# The Lüscher quantisation condition

Two particles in a periodic box have discrete energies. If their interaction has a range shorter than half the box, these energies are fixed by the way the particles scatter in infinite space. We derive this relation for s-wave scattering, expand it for a large box, obtain its one-dimensional form, and use it to tune a Hubbard model to a prescribed scattering length.

## Premises and conventions

Consider two nonrelativistic particles of reduced mass $\mu$, either distinguishable or a spin-singlet pair of fermions, in a cube of side $L$ with periodic boundary conditions. Bold $\mathbf n$ and $\mathbf m$ denote vectors with integer components, $n^2=|\mathbf n|^2$, and a prime on a sum omits the zero vector. There are four premises.

1. The total momentum is zero. The wave function $\psi$ is then a function of the relative position $\mathbf r$, with period $L$ in each component. Its energy is $E=\hbar^2k^2/2\mu$, where $k^2$ may have either sign.
2. The interaction is a bounded real potential $V(r)$ that vanishes for $r>R$, with $R<L/2$. It is repeated about every point $\mathbf mL$, and the spheres of radius $R$ about these points do not overlap.
3. Within each sphere the potential acts on the component of $\psi$ with angular momentum $\ell=0$ and leaves the other components free. The phase shifts with $\ell\ge1$ therefore vanish.
4. The level under study does not coincide with a free level: $k^2\ne(2\pi/L)^2n^2$ for every $\mathbf n$.

For $r>R$, the s-wave solution that is regular at the origin is proportional to $\sin(kr+\delta_0)/r$, which defines the phase shift $\delta_0$. We write it as

$$
\psi_0(r)=A\,\frac{\cos kr}{r}+B\,\frac{\sin kr}{kr},\qquad \frac BA=k\cot\delta_0 . \tag{1}
$$

Both functions in (1) are real for real $k^2$, so the ratio $B/A$ also defines $k\cot\delta_0$ at negative energy. The ratio is found by integrating the radial equation from $0$ to $R$ and is independent of $L$.

The scattering length $a$, taken finite and nonzero, and the effective range $r_e$ are defined by

$$
k\cot\delta_0=-\frac1a+\frac12r_ek^2+O(k^4). \tag{2}
$$

With this sign convention the zero-energy solution outside the potential is proportional to $1-a/r$. The dimensionless momentum and energy are

$$
q=\frac{kL}{2\pi},\qquad z=q^2 .
$$

## Matching to the periodic Green function

By premise 4, no denominator vanishes in the Fourier series

$$
G(\mathbf r)=\frac1{L^3}\sum_{\mathbf p}\frac{e^{i\mathbf p\cdot\mathbf r}}{p^2-k^2}
=\frac1{4\pi^2L}\sum_{\mathbf n}\frac{e^{2\pi i\,\mathbf n\cdot\mathbf r/L}}{n^2-z},\qquad \mathbf p=\frac{2\pi\mathbf n}{L}, \tag{3}
$$

which is understood as a distribution. Applying the Helmholtz operator term by term gives

$$
(\nabla^2+k^2)\,G=-\sum_{\mathbf m}\delta^3(\mathbf r-\mathbf mL).
$$

The function $\cos(kr)/4\pi r$ has the same source at the origin. In the ball $r<L/2$ the difference $G-\cos(kr)/4\pi r$ thus solves the homogeneous Helmholtz equation and is smooth. Call its value at the origin $g$. Its average over directions is a regular free s-wave with that value, namely $g\sin(kr)/kr$. The s-wave part of $G$ is therefore

$$
G_0(r)=\frac{\cos kr}{4\pi r}+g\,\frac{\sin kr}{kr}. \tag{4}
$$

Now let $\psi$ be an eigenfunction in the box. Construct a periodic function $\tilde\psi$ that equals $\psi$ outside the interaction spheres. Inside each sphere, keep the components with $\ell\ge1$ and replace the s-wave by the continuation of (1) down to the centre.

By premise 3 the components with $\ell\ge1$ solve the free equation and are regular, and the same is true of $\sin(kr)/kr$. The remaining term behaves as $A/r$, so

$$
(\nabla^2+k^2)\,\tilde\psi=-4\pi A\sum_{\mathbf m}\delta^3(\mathbf r-\mathbf mL).
$$

It follows that $\tilde\psi-4\pi AG$ is a periodic solution of the homogeneous equation. Its Fourier coefficients obey $(k^2-p^2)c_{\mathbf p}=0$, and premise 4 makes all of them zero. Hence $\tilde\psi=4\pi AG$.

The amplitude $A$ cannot vanish. If it did, $\tilde\psi$ would vanish, and with it the components with $\ell\ge1$ and the s-wave outside $R$. Uniqueness for the radial equation would then make the s-wave zero inside $R$ as well, leaving $\psi=0$.

Comparing the s-wave (1) with $4\pi A$ times (4) gives $B=4\pi Ag$, or

$$
k\cot\delta_0=4\pi g . \tag{5}
$$

Conversely, if (5) holds, the s-wave part of $G$ joins the regular interior solution at $r=R$ with continuous value and slope. Replacing it by that solution inside each sphere produces an eigenfunction. Condition (5) is thus necessary and sufficient for a level at $k^2$.

## The constant $g$ as a lattice sum

Setting $\mathbf r=0$ in (3) gives a divergent sum, corresponding to the $1/r$ singularity in (4). To separate the finite part, define

$$
S_\Lambda(z)=\sum_{|\mathbf n|<\Lambda}\frac1{n^2-z}-4\pi\Lambda,\qquad S(z)=\lim_{\Lambda\to\infty}S_\Lambda(z). \tag{6}
$$

We show that the limit exists, that a smooth cutoff gives the same limit, and that it is proportional to $g$.

**Existence.** The number of integer points with $|\mathbf n|<\rho$ is $4\pi\rho^3/3+P(\rho)$, where $P(\rho)=O(\rho^{3/2})$ by Landau's lattice-point theorem. For $\Lambda'>\Lambda>|q|$, writing the sum as a Stieltjes integral gives

$$
S_{\Lambda'}-S_\Lambda=\int_\Lambda^{\Lambda'}\frac{4\pi z\,d\rho}{\rho^2-z}+\int_\Lambda^{\Lambda'}\frac{dP(\rho)}{\rho^2-z}.
$$

The first integral is $O(\Lambda^{-1})$. After an integration by parts the second is $O(\Lambda^{-1/2})$. Both bounds are uniform in $\Lambda'$, so the limit exists by Cauchy's criterion.

**Smooth cutoffs.** Let $\chi(x)$ be smooth and rapidly decreasing, together with its derivative, and let $\chi(0)=1$. Integrating $\chi(\rho/M)$ against $dS_\rho$ by parts gives

$$
\sum_{\mathbf n}\frac{\chi(|\mathbf n|/M)}{n^2-z}-4\pi\int_0^\infty\chi(\rho/M)\,d\rho
=-\int_0^\infty\chi'(x)\,S_{Mx}(z)\,dx\;\longrightarrow\;S(z) \tag{7}
$$

as $M\to\infty$. The limit follows by dominated convergence, since $S_\Lambda$ is bounded and $-\int_0^\infty\chi'\,dx=1$. The choice $\chi=e^{-x^2}$ with $M=\tau^{-1/2}$ yields

$$
S(z)=\lim_{\tau\to0}\left[\sum_{\mathbf n}\frac{e^{-\tau n^2}}{n^2-z}-\frac{2\pi^{3/2}}{\sqrt\tau}\right]. \tag{8}
$$

**Relation to $g$.** Average $G$ over all space with the normalised Gaussian weight $(2\pi\lambda^2)^{-3/2}e^{-r^2/2\lambda^2}$. In the series (3) this multiplies each term by $e^{-\lambda^2p^2/2}=e^{-\tau n^2}$, with $\tau=2\pi^2\lambda^2/L^2$.

In position space the weight concentrates at the origin as $\lambda\to0$. There $G=1/4\pi r+g+O(r)$, and the average of $1/4\pi r$ is $1/[(2\pi)^{3/2}\lambda]$. Equating the two averages gives

$$
\frac1{4\pi^2L}\sum_{\mathbf n}\frac{e^{-\tau n^2}}{n^2-z}=\frac1{(2\pi)^{3/2}\lambda}+g+O(\lambda).
$$

After multiplication by $4\pi^2L$, the first term on the right becomes $\sqrt{2\pi}\,L/\lambda=2\pi^{3/2}/\sqrt\tau$. This is the term subtracted in (8), so $g=S(z)/4\pi^2L$. Substitution in (5) gives **Lüscher's quantisation condition**, valid under premises 1 to 4:

$$
\boxed{\;k\cot\delta_0(k)=\frac1{\pi L}\lim_{\Lambda\to\infty}\left[\sum_{|\mathbf n|<\Lambda}\frac1{n^2-q^2}-4\pi\Lambda\right],\qquad q=\frac{kL}{2\pi}.\;} \tag{9}
$$

The left side contains the interaction and the right side the geometry. Each level that does not coincide with a free level therefore determines $k\cot\delta_0$ at its energy.

## Properties and evaluation of $S$

The derivative $S'(z)=\sum_{\mathbf n}(n^2-z)^{-2}$ is positive. Between two neighbouring poles $z=n^2$, the function thus rises monotonically from $-\infty$ to $+\infty$. It is also increasing for $z<0$ and tends to $+\infty$ as $z\to0$ from below.

At negative energy, put $k=i\kappa$ with $\kappa>0$. The periodic Green function is then the sum of $e^{-\kappa r}/4\pi r$ and its images. The central term contributes $-\kappa/4\pi$ to $g$, and each image contributes its value at the origin. Condition (9) becomes

$$
k\cot\delta_0=\frac{S(z)}{\pi L}=-\kappa+\frac1L\sum_{\mathbf m}{}'\,\frac{e^{-\kappa L|\mathbf m|}}{|\mathbf m|}. \tag{10}
$$

For $L\to\infty$ at fixed $\kappa$ this reads $B/A=-\kappa$, which turns (1) into $Ae^{-\kappa r}/r$. Such roots are the bound states of the potential.

A rapidly convergent form for either sign of $z$ follows from (8). The sum there grows as $\tau^{-1/2}$, so multiplying it by $e^{\tau z}$ leaves the limit unchanged. Split each term as

$$
\frac{e^{-\tau(n^2-z)}}{n^2-z}=\frac{e^{z-n^2}}{n^2-z}+\int_\tau^1e^{-s(n^2-z)}\,ds,
$$

and apply the Poisson summation formula under the integral:

$$
\sum_{\mathbf n}e^{-sn^2}=\left(\frac\pi s\right)^{3/2}\Theta(s),\qquad \Theta(s)=\sum_{\mathbf m}e^{-\pi^2m^2/s}.
$$

The subtracted term can be written with $2/\sqrt\tau=2+\int_\tau^1s^{-3/2}ds$. The two integrals then combine into one that converges at $s=0$, and

$$
S(z)=\sum_{\mathbf n}\frac{e^{z-n^2}}{n^2-z}-2\pi^{3/2}+\pi^{3/2}\int_0^1\frac{e^{sz}\,\Theta(s)-1}{s^{3/2}}\,ds . \tag{11}
$$

To expand about $z=0$, separate the term $\mathbf n=0$ in (6) and subtract $1/n^2$ from each of the others. For $|z|<1$,

$$
S(z)=-\frac1z+Z_1+\sum_{\mathbf n}{}'\,\frac{z}{n^2(n^2-z)}=-\frac1z+Z_1+Z_2z+O(z^2), \tag{12}
$$

where

$$
Z_1=\lim_{\Lambda\to\infty}\left[\sum_{0<|\mathbf n|<\Lambda}\frac1{n^2}-4\pi\Lambda\right],\qquad Z_2=\sum_{\mathbf n}{}'\,\frac1{n^4}.
$$

In (11) the term $\mathbf n=0$ is $-e^z/z=-1/z-1-z/2-\dots$. Comparing powers of $z$ gives

$$
Z_1=\sum_{\mathbf n}{}'\,\frac{e^{-n^2}}{n^2}-1-2\pi^{3/2}+\pi^{3/2}\int_0^1\frac{\Theta(s)-1}{s^{3/2}}\,ds,
$$

$$
Z_2=\sum_{\mathbf n}{}'\,e^{-n^2}\left(\frac1{n^2}+\frac1{n^4}\right)-\frac12+\pi^{3/2}\int_0^1\frac{\Theta(s)}{\sqrt s}\,ds .
$$

The values are $Z_1$ = −8.91363 and $Z_2$ = 16.5323.

## The lowest scattering level in a large box

Let $L\to\infty$ with the potential fixed, and consider levels with $k\to0$. The left side of (9) tends to $-1/a$, so $S(z)$ must grow in proportion to $L$. If $z$ is negative and stays away from zero, the right side of (10) tends to zero and there is no root. Apart from bound states, the lowest level is therefore the root that approaches the pole at $z=0$.

Put $\epsilon=a/\pi L$. Inserting (2) and (12) in (9) and multiplying by $\pi L$ gives

$$
\frac1z=\frac1\epsilon+Z_1+Z_2z-\frac{2\pi^3r_e}{L}\,z+O(z^2).
$$

To leading order $z=\epsilon$, with a correction of order $L^{-2}$. The effective-range term and the remainder are then both $O(L^{-2})$, and to the same accuracy $Z_2z$ may be replaced by $Z_2\epsilon$. Inverting,

$$
z=\frac{\epsilon}{1+Z_1\epsilon+Z_2\epsilon^2+O(L^{-3})}
=\epsilon\left[1-Z_1\epsilon+(Z_1^2-Z_2)\,\epsilon^2+O(L^{-3})\right].
$$

Since $E=2\pi^2\hbar^2z/\mu L^2$, the level is shifted from its free value, zero, to

$$
E=\frac{2\pi\hbar^2a}{\mu L^3}\left[1+c_1\frac aL+c_2\left(\frac aL\right)^2+O(L^{-3})\right], \tag{13}
$$

with $c_1=-Z_1/\pi$ = 2.8373 and $c_2=(Z_1^2-Z_2)/\pi^2$ = 6.3752. In a large box the shift has the sign of $a$. The effective range first enters the bracket at order $a^2r_e/L^3$. Equation (13) is an expansion for $L$ much larger than $|a|$ and $|r_e|$, a restriction that was not used in deriving (9).

## One dimension

On a ring of circumference $L$, take an even potential that vanishes for $|x|>R$, with $R<L/2$, and let $k>0$. Outside the potential an even solution is proportional to

$$
\cos(k|x|+\delta)=\cos\delta\,\cos kx-\sin\delta\,\sin k|x| .
$$

The periodic Green function obeys $G''+k^2G=-\delta(x)$ for $|x|<L/2$. Its slope jumps by $-1$ at the origin, so

$$
G(x)=G(0)\cos kx-\frac{\sin k|x|}{2k}.
$$

As in three dimensions, the exterior wave function is proportional to $G$, which gives $\cot\delta=2kG(0)$. The sum for $G(0)$ now converges without a subtraction, and the partial-fraction expansion of the cotangent evaluates it:

$$
G(0)=\frac{L}{4\pi^2}\sum_{j=-\infty}^{\infty}\frac1{j^2-q^2}=-\frac{L}{4\pi q}\cot\pi q=-\frac1{2k}\cot\frac{kL}2 .
$$

Hence $\cot\delta=-\cot(kL/2)$, that is,

$$
kL+2\delta=2\pi n,\qquad n\ \text{an integer}. \tag{14}
$$

An odd solution, $\operatorname{sgn}(x)\sin(k|x|+\delta)$, is periodic when it vanishes at $x=L/2$. This gives (14) again, with the odd-parity phase shift.

## The dilute cubic Hubbard model

Take a periodic simple cubic lattice of spacing $b$ with $N^3$ sites, so that $L=Nb$. The Hamiltonian is

$$
H=-t\sum_{\langle ij\rangle,\sigma}\left(c^\dagger_{i\sigma}c_{j\sigma}+c^\dagger_{j\sigma}c_{i\sigma}\right)+U\sum_in_{i\uparrow}n_{i\downarrow},\qquad t>0,
$$

with each nearest-neighbour bond counted once. The lattice lacks the rotational symmetry of premises 2 and 3, so we must establish that (9) governs its level near $z=0$ at large $N$.

**The finite lattice.** Consider one singlet pair with zero total momentum, and measure its energy from the free two-particle minimum $-12t$. A hop of either particle changes $\mathbf r$ by one of the six nearest-neighbour vectors $\mathbf d$, so

$$
2t\sum_{\mathbf d}\left[\psi(\mathbf r)-\psi(\mathbf r+\mathbf d)\right]+U\delta_{\mathbf r,0}\,\psi(0)=E\,\psi(\mathbf r). \tag{15}
$$

A plane wave with $\boldsymbol\theta=\mathbf pb$ has kinetic energy $4t\,\omega(\boldsymbol\theta)$, where $\omega=\sum_{i=1}^3(1-\cos\theta_i)$. At small momentum this is $2tb^2p^2$, which identifies

$$
\frac{\hbar^2}{\mu}=4tb^2,\qquad E=\frac{8\pi^2t\,z}{N^2}. \tag{16}
$$

The Fourier transform of (15) is $(4t\omega-E)\,\psi_{\boldsymbol\theta}=-U\psi(0)$. The allowed momenta are $\boldsymbol\theta_{\mathbf n}=2\pi\mathbf n/N$, with components in $(-\pi,\pi]$. Summing over them to recover $\psi(0)\ne0$ gives the eigenvalue equation

$$
-\frac{4t}{U}=F_N(z)\equiv\frac1{N^3}\sum_{\mathbf n}\frac1{\omega(\boldsymbol\theta_{\mathbf n})-\eta},\qquad \eta=\frac{E}{4t}=\frac{2\pi^2z}{N^2}. \tag{17}
$$

**The infinite lattice.** The zero-energy solution of (15) that tends to one at large distance is

$$
\psi(\mathbf r)=1-\frac{U\psi(0)}{4t}\int\frac{d^3\theta}{(2\pi)^3}\,\frac{e^{i\boldsymbol\theta\cdot\mathbf r/b}}{\omega(\boldsymbol\theta)},
$$

with the integral taken over the Brillouin zone. Write $1/\omega=2\chi(\theta)/\theta^2+f(\boldsymbol\theta)$, where $\theta=|\boldsymbol\theta|$ and the smooth cutoff $\chi$ equals one near the origin and vanishes for $\theta\ge\pi$. The remainder $f$ is bounded and periodic. Its second derivatives are $O(\theta^{-2})$ and hence integrable, so its Fourier transform is $O(r^{-2})$.

At large $r$ the integral therefore tends to the transform of $2/\theta^2$, which is $b/2\pi r$. Comparison with $1-a/r$ gives $a=U\psi(0)\,b/8\pi t$. At $\mathbf r=0$ the same solution gives $\psi(0)=1/(1+Uw/4t)$, with

$$
w=\int\frac{d^3\theta}{(2\pi)^3}\,\frac1{\omega}=\int_0^\infty\left[e^{-s}I_0(s)\right]^3ds .
$$

The second form follows from $1/\omega=\int_0^\infty e^{-s\omega}ds$, and $I_0$ is the modified Bessel function. Numerically $w$ = 0.505462. Eliminating $\psi(0)$,

$$
\frac{b}{2\pi a}=\frac{4t}{U}+w . \tag{18}
$$

The scattering length diverges at $U/t=-4/w$ = −7.9136, and it is negative between this coupling and zero.

**The limit of large $N$.** Divide $F_N$ into three parts by using $1/(\omega-\eta)=1/\omega+\eta/[\omega(\omega-\eta)]$ for $\mathbf n\ne0$.

- The term $\mathbf n=0$ equals $-1/(2\pi^2Nz)$.
- In the sum of $1/\omega$, the part $f$ differs from its integral by $O(N^{-2})$, by the error bound of the midpoint rule. The part $2\chi/\theta^2$ exceeds its integral by $[Z_1+o(1)]/2\pi^2N$, by the argument of (7) with $M=N/2\pi$, $z=0$ and the term $\mathbf n=0$ omitted. The two integrals add up to $w$.
- In the remaining sum, $N^2\omega\to2\pi^2n^2$ at fixed $\mathbf n$, while $N^2\omega\ge8n^2$ throughout the zone. By dominated convergence, $2\pi^2N$ times this part tends to $\sum'z/[n^2(n^2-z)]$.

These are the three terms of (12), so

$$
F_N(z)=w+\frac{S(z)+o(1)}{2\pi^2N}. \tag{19}
$$

The error tends to zero uniformly on bounded sets of $z$ that stay away from the nonzero poles. For a level whose $z$ stays in such a set, combining (17), (18) and (19) gives $S(z)+o(1)=-\pi L/a$. In this limit the lattice level near $z=0$ therefore obeys (9) with $k\cot\delta_0=-1/a$.

## Numerical illustration: tuning $U/t$

We prescribe $a/b$ = −1 and tune the coupling on lattices with $N$ = 6, 12 and 24. The smallest of them holds 0.0093 particles per site. There are three steps.

1. Solve $S(z)=-\pi Nb/a$ for its negative root, with $S$ from (11). The root is unique because $S$ increases for $z<0$.
2. Convert the root to a target energy with (16).
3. Choose $U/t=-4/F_N(z)$, so that the finite lattice has a level at this energy. Since $F_N$ also increases for $z<0$, this is its single negative level at zero total momentum.

For $\eta<0$ the triple sum in (17) factorises under an integral:

$$
F_N=\int_0^\infty e^{\eta s}\left[\frac1N\sum_{j=1}^{N}e^{-s(1-\cos(2\pi j/N))}\right]^3ds .
$$

The table lists the root, the target energy, the three-term expansion (13) of that energy, and the tuned coupling. The last column is the scattering length that this coupling produces on the infinite lattice according to (18).

| $N$ | $z$ | $E/t$ from (9) | $E/t$ from (13) | tuned $U/t$ | resulting $a/b$ |
|---|---|---|---|---|---|
| 6 | −0.035290 | −0.077400 | −0.081938 | -6.0202 | -1.00119 |
| 12 | −0.021294 | −0.011676 | −0.011749 | -6.0192 | -1.00046 |
| 24 | −0.011833 | −0.0016221 | −0.0016232 | -6.0186 | -1.00008 |

Diagonalising (15) for $N$ = 6 at the tuned coupling, among functions even in each coordinate, gives a lowest eigenvalue $E/t$ = −0.077400, equal to the target. The expansion (13) differs from the root of (9) by 5.9% on the smallest lattice and by 0.070% on the largest.

The energy of the lowest level, divided by its leading term $2\pi\hbar^2a/\mu L^3$, is plotted against $L/|a|$ for $k\cot\delta_0=-1/a$ with $a<0$, and the points mark the three target energies. The root of (9) lies between the two-term and three-term forms of (13), and all three curves approach one as the box grows. At $L/|a|$ = 6 the level has only 0.67 of its leading value, and in smaller boxes both expansions depart rapidly from the root.

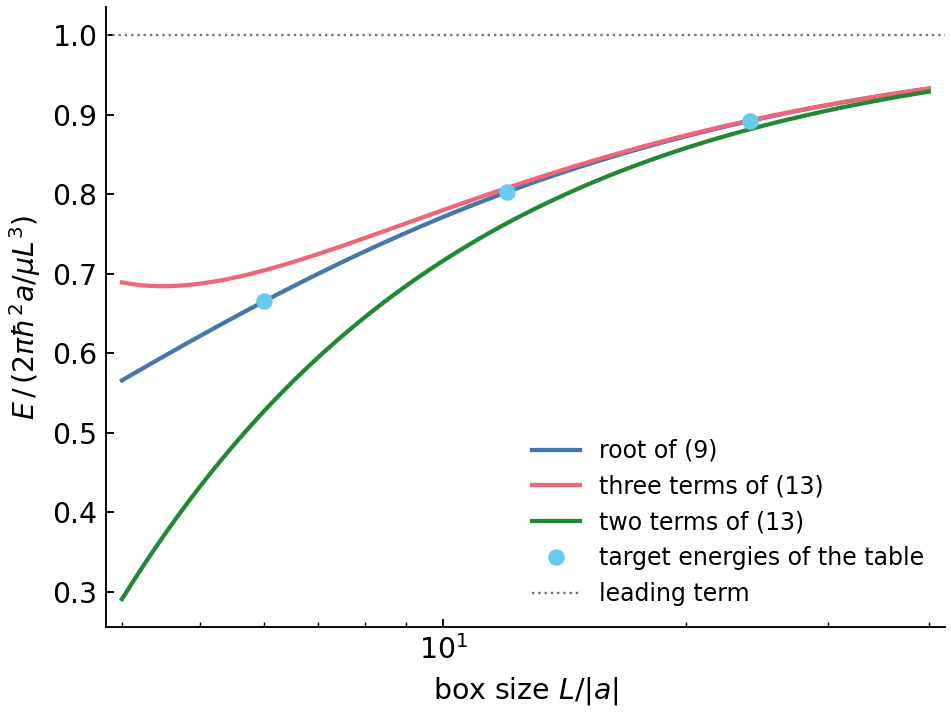

Equation (18) gives $U/t$ = -6.0185 for the prescribed scattering length, and the tuned couplings approach this value from row to row. For $N$ = 24, matching a single finite-volume level fixes $U/t$ = -6.0186 and reproduces the prescribed scattering length to 0.0077%.